# How does half-range nonuniformity respond to measuring 60 fields instead of 5, and to other changes?

I measure the polysilicon gate linewidth $x_i$ once in each of $n$ exposure fields of a wafer and report the half-range nonuniformity

$$U=\frac{\max_i x_i-\min_i x_i}{2\mu},$$

where $\mu$ is the known process mean. As a model I take the $x_i$ to be independent and normal, with an assumed mean $\mu$ = 50 nm and an assumed standard deviation $\sigma$ = 0.8 nm. My present plan has 5 fields. Which way does the expected $U$ move, and how far, if I make one of these changes at a time?

1. I measure 60 fields, and later 120.
2. A trim etch narrows every gate by an assumed $\Delta$ = 5 nm, and I update $\mu$ accordingly.
3. The metrology tool adds independent normal noise to each reading, with zero mean and an assumed standard deviation $\sigma_m$ = 0.6 nm.
4. Each wafer receives an independent normal offset common to all its fields, with zero mean and an assumed standard deviation $\sigma_w$ = 0.6 nm.
5. One fifth of the measured fields, those at the edge, become wider than the rest by an assumed $\delta$ = 0.8 nm, while the mean over the fields stays $\mu$.

I also flag a wafer when $U$ exceeds 3.0%. What does the move to 60 fields do to the flagged fraction? In each case I would like the reasoning before the calculation.

## Answer

In your model, going from 5 to 60 fields multiplies the expected $U$ by 1.99, from 1.86% to 3.71%, with the process unchanged. Changes 2, 3 and 5 also raise it, and change 4 leaves it where it was. All numbers below belong to the model with your assumed parameters.

### The basic formula

Write $x_i=\mu+\sigma z_i$, where the $z_i$ are independent standard normal variables with density $\varphi$ and distribution function $\Phi$. Take $n\ge2$ and $\mu>0$. The divisor in $U$ is the known $\mu$, not the average of the readings.

Let $M$ and $m$ be the largest and smallest $z_i$, and let $W=M-m$. Then $U=\sigma W/(2\mu)$.

The range $W$ is the length of the set of points $z$ with $m\le z<M$. A given $z$ lies outside this set if all $n$ values are at or below it, which has probability $\Phi(z)^n$, or if all are above it, which has probability $[1-\Phi(z)]^n$. These two events exclude each other. Integrating the probability of lying inside gives the expected length, which we call $d_2(n)$:

$$d_2(n)=E[W]=\int_{-\infty}^{\infty}\left\{1-\Phi(z)^n-[1-\Phi(z)]^n\right\}dz. \tag{1}$$

Hence

$$E[U]=\frac{d_2(n)\,\sigma}{2\mu}. \tag{2}$$

The symmetry $z\to-z$ gives $E[m]=-E[M]$, so $d_2(n)=2E[M]$.

Equation (2) is the product of a property of the process, $\sigma/\mu$, and a property of the sampling plan, $d_2(n)/2$. The second factor is the site-count bias of $U$ as a measure of $\sigma/\mu$.

### Change 1: more fields

**Reasoning.** An added field cannot lower the maximum or raise the minimum. If the larger plan contains the smaller one, $U$ therefore cannot fall on any wafer.

It stays the same when both extremes of the larger plan lie among the original fields. Every ordered pair of fields is equally likely to hold the maximum and the minimum, so for plans of $n_1<n_2$ fields this has probability

$$\frac{n_1(n_1-1)}{n_2(n_2-1)}.$$

For your two plans that is 0.565%. The same wafer looks strictly worse in the other 99.4% of cases.

To estimate the size, replace the mean of $M$ by its median $\tilde M$, which satisfies $\Phi(\tilde M)^n=1/2$. The median is 1.13 for 5 fields, 2.27 for 60 and 2.53 for 120. This predicts a factor of 2.01 for the first step and 1.11 for the second.

**Calculation.** Numerical integration of (1) gives:

| Fields $n$ | $d_2(n)$ | Expected range (nm) | $E[U]$ (%) |
|---|---|---|---|
| 5 | 2.326 | 1.86 | 1.86 |
| 60 | 4.639 | 3.71 | 3.71 |
| 120 | 5.144 | 4.12 | 4.12 |

The factors are 1.99 and 1.11, and both median estimates are within 2% of them. By (2), neither factor depends on $\mu$ or $\sigma$.

The diminishing gain follows from (1) by subtraction:

$$d_2(n+1)-d_2(n)=\int_{-\infty}^{\infty}\left[\Phi^n(1-\Phi)+\Phi(1-\Phi)^n\right]dz .$$

The integrand is positive and decreases with $n$ at every $z$. Each extra field raises $E[U]$, by less than the previous one did.

**Does the growth stop?** It does not, as two bounds on $E[M]$ show. For $t>0$, Jensen's inequality and $e^{tM}\le\sum_i e^{tz_i}$ give

$$e^{tE[M]}\le E\!\left[e^{tM}\right]\le n\,e^{t^2/2}.$$

Thus $E[M]\le(\ln n)/t+t/2$. The right side is smallest at $t=\sqrt{2\ln n}$, so $E[M]\le\sqrt{2\ln n}$.

For the lower bound take a level $a>0$. One value exceeds $a$ with probability at least $\varphi(a+1)$, because the density is at least that large between $a$ and $a+1$. Therefore $P(M\le a)\le e^{-n\varphi(a+1)}$. When $M\le a$ we still have $M\ge z_1\ge\min(z_1,0)$, and this last quantity has mean $-1/\sqrt{2\pi}$. Together,

$$E[M]\ge a\left[1-e^{-n\varphi(a+1)}\right]-\frac{1}{\sqrt{2\pi}}.$$

Choose $a=c\sqrt{2\ln n}$ with $0<c<1$. Then

$$n\varphi(a+1)=\frac{n^{1-c^2}\,e^{-a-1/2}}{\sqrt{2\pi}}\to\infty ,$$

and the square bracket tends to 1. Since $c$ may be as close to 1 as we like, $E[M]/\sqrt{2\ln n}\to1$, and

$$E[U]\sim\frac{\sigma}{\mu}\sqrt{2\ln n}\qquad(n\to\infty). \tag{3}$$

At finite $n$ the right side of (3) is an upper bound. The value from (2) is 64.8% of it at 5 fields, 81.0% at 60 and 89.7% at 10000. Because this fraction rises between your two plans, (3) understates their ratio: it gives 1.59 where (1) gives 1.99.

The comparison of (2) with its large-$n$ form (3) is plotted against the number of fields for $\mu$ = 50 nm and $\sigma$ = 0.8 nm, together with the median estimate $\sigma\tilde M/\mu$. The full result climbs from 1.86% at 5 fields to 3.71% at 60 and keeps rising, ever more slowly. The median estimate runs just below it throughout, while the upper bound stays clearly above it even at 10000 fields.

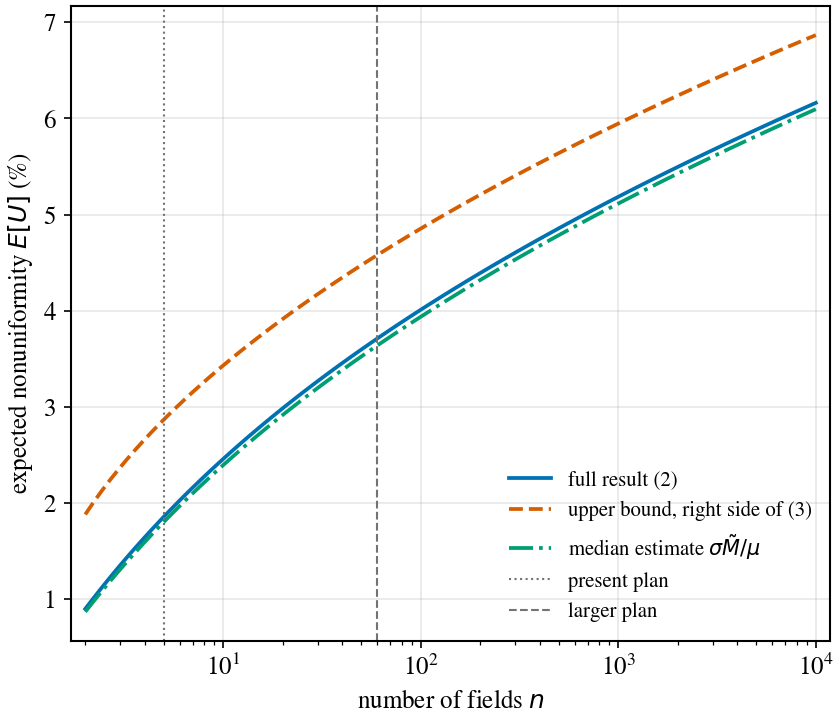

### Change 2: trimming every gate

**Reasoning.** Subtracting the same length from every gate leaves the range alone and shrinks the divisor. So $U$ rises, to first order by the fraction $\Delta/\mu$, or 10%.

**Calculation.** Replacing $\mu$ by $\mu-\Delta$ in (2) multiplies $E[U]$ by

$$\frac{\mu}{\mu-\Delta},$$

a rise of 11.1% for either plan. The spread in nanometres is unchanged. A proportional shrink of every gate would instead scale $\sigma$ and $\mu$ together and leave $U$ unchanged.

### Change 3: measurement noise

**Reasoning.** Independent noise widens the distribution of the readings, so $E[U]$ rises. Variances add, which makes the response quadratic in small $\sigma_m$. The leading term is a fractional rise of $\sigma_m^2/(2\sigma^2)$, or 28.1%. This is an overestimate, because $\sqrt{1+y}<1+y/2$ for $y>0$.

**Calculation.** The readings are again independent and normal, now with variance $\sigma^2+\sigma_m^2$, so (2) becomes

$$E[U]=\frac{d_2(n)}{2\mu}\sqrt{\sigma^2+\sigma_m^2}. \tag{4}$$

The standard deviation of a reading is 1 nm, and $E[U]$ rises by 25%. This fraction is the same at every $n$, so measuring more fields does not average the noise out of $U$.

### Change 4: an offset common to the wafer

**Reasoning.** The offset moves the maximum and the minimum by the same amount. It cancels in the range on each wafer, and the divisor is still the process mean. The predicted change is zero.

**Calculation.** A single reading now has variance $\sigma_{\rm tot}^2=\sigma^2+\sigma_w^2$. Two readings on one wafer have covariance $\sigma_w^2$, so their correlation is $\rho=\sigma_w^2/\sigma_{\rm tot}^2$. The range is still $\sigma W$, and $\sigma=\sigma_{\rm tot}\sqrt{1-\rho}$, which gives

$$E[U]=\frac{d_2(n)\,\sigma_{\rm tot}\sqrt{1-\rho}}{2\mu}.$$

Here $\sigma_{\rm tot}$ = 1 nm and $\rho$ = 0.36, and $E[U]$ keeps its baseline value.

With your parameters, changes 3 and 4 give a single reading the same distribution, yet one raises $E[U]$ and the other does not. The $\sigma$ in (2) must be the within-wafer component. Inserting the total standard deviation $\sigma_{\rm tot}$ in its place would overpredict $E[U]$ by 25%.

### Change 5: a fixed edge pattern

**Reasoning.** Write $x_i=\mu+s_i+\sigma z_i$ with fixed offsets $s_i$. The range is the largest of the differences $x_i-x_j$, so it is a convex function of the offsets. The average of the ranges with patterns $s$ and $-s$ is therefore at least the range with no pattern. The symmetry $z\to-z$ gives those two patterns the same expected range. Hence a fixed pattern cannot lower $E[U]$, and narrow edge fields have the same effect as wide ones.

For the size, note that the expected range is a smooth, even function of the offsets. It is unchanged if we permute them or shift them all equally. Its second-order term must then be proportional to

$$v=\frac{1}{n-1}\sum_{i=1}^n(s_i-\bar s)^2 ,$$

where $\bar s$ is their average. To fix the coefficient, draw the $s_i$ as independent normal variables of small variance $\tau^2$. The mean of $v$ is then $\tau^2$, and (4) gives a fractional rise of $\tau^2/(2\sigma^2)$. So, to second order in the offsets,

$$E[U]\approx\frac{d_2(n)\,\sigma}{2\mu}\left(1+\frac{v}{2\sigma^2}\right).$$

With $k$ of the $n$ fields raised by $\delta$ relative to the rest, $v=\delta^2k(n-k)/[n(n-1)]$. For $k=n/5$ this predicts a rise of 10% with 5 fields and 8.14% with 60.

**Calculation.** The argument for (1) needs independence but not equal means. With $b=\delta/\sigma$, it replaces $d_2(n)$ in (2) by

$$D=\int_{-\infty}^{\infty}\Big\{1-\Phi(z)^{n-k}\,\Phi(z-b)^k-[1-\Phi(z)]^{n-k}\,[1-\Phi(z-b)]^k\Big\}dz .$$

This gives $D$ = 2.554 for 5 fields and 5.002 for 60. The rises are 9.81% and 7.83%.

### The responses side by side

| Condition | $E[U]$, 5 fields (%) | $E[U]$, 60 fields (%) | Ratio |
|---|---|---|---|
| Baseline | 1.86 | 3.71 | 1.99 |
| Trim | 2.07 | 4.12 | 1.99 |
| Measurement noise | 2.33 | 4.64 | 1.99 |
| Wafer offset | 1.86 | 3.71 | 1.99 |
| Edge pattern | 2.04 | 4.00 | 1.96 |

For these parameters, the move from 5 to 60 fields raises $E[U]$ more than any of changes 2 to 5 does.

### The flagged fraction

**Reasoning.** Return to the baseline process. A wafer is flagged when $U>U_{\rm lim}$, that is, when $W$ exceeds $w=2\mu U_{\rm lim}/\sigma$, which is 3.75. This lies above $d_2$ for the small plan and below $d_2$ for the large one, so we expect a minority of flagged wafers to turn into a majority.

Two bounds confirm it. The difference of two $z_i$ has variance 2, so its magnitude exceeds $w$ with probability $\operatorname{erfc}(w/2)$. A flag needs at least one such pair among the $n(n-1)/2$, so at most 8.01% of wafers are flagged with 5 fields.

Conversely, a flag follows whenever both $M>w/2$ and $m<-w/2$. By inclusion and exclusion, that has probability

$$1-2\,\Phi(w/2)^n+[2\Phi(w/2)-1]^n ,$$

so at least 70.9% are flagged with 60 fields.

**Calculation.** For $W\le w$, one of the $n$ values is the minimum, at some $z$, and the other $n-1$ lie between $z$ and $z+w$. Therefore

$$P(W>w)=1-n\int_{-\infty}^{\infty}\varphi(z)\,[\Phi(z+w)-\Phi(z)]^{n-1}\,dz. \tag{5}$$

The flagged fraction rises from 6.14% to 93.3% with no change in the process.

### Comparing the two plans

For independent normal readings with a common mean and variance, (2) shows that

$$\frac{2U}{d_2(n)}$$

is an unbiased estimator of $\sigma/\mu$ at every $n\ge2$. For the baseline process its expectation is 1.60% under either plan.

To keep the flagged fraction unchanged, solve (5) for the new $w$. With 60 fields, a fraction of 6.14% requires $w$ = 5.68, which is a limit on $U$ of 4.55%. Multiplying the old limit by the ratio of the $d_2$ values would give the higher limit 5.98%, and would flag a smaller fraction of wafers than your present plan does.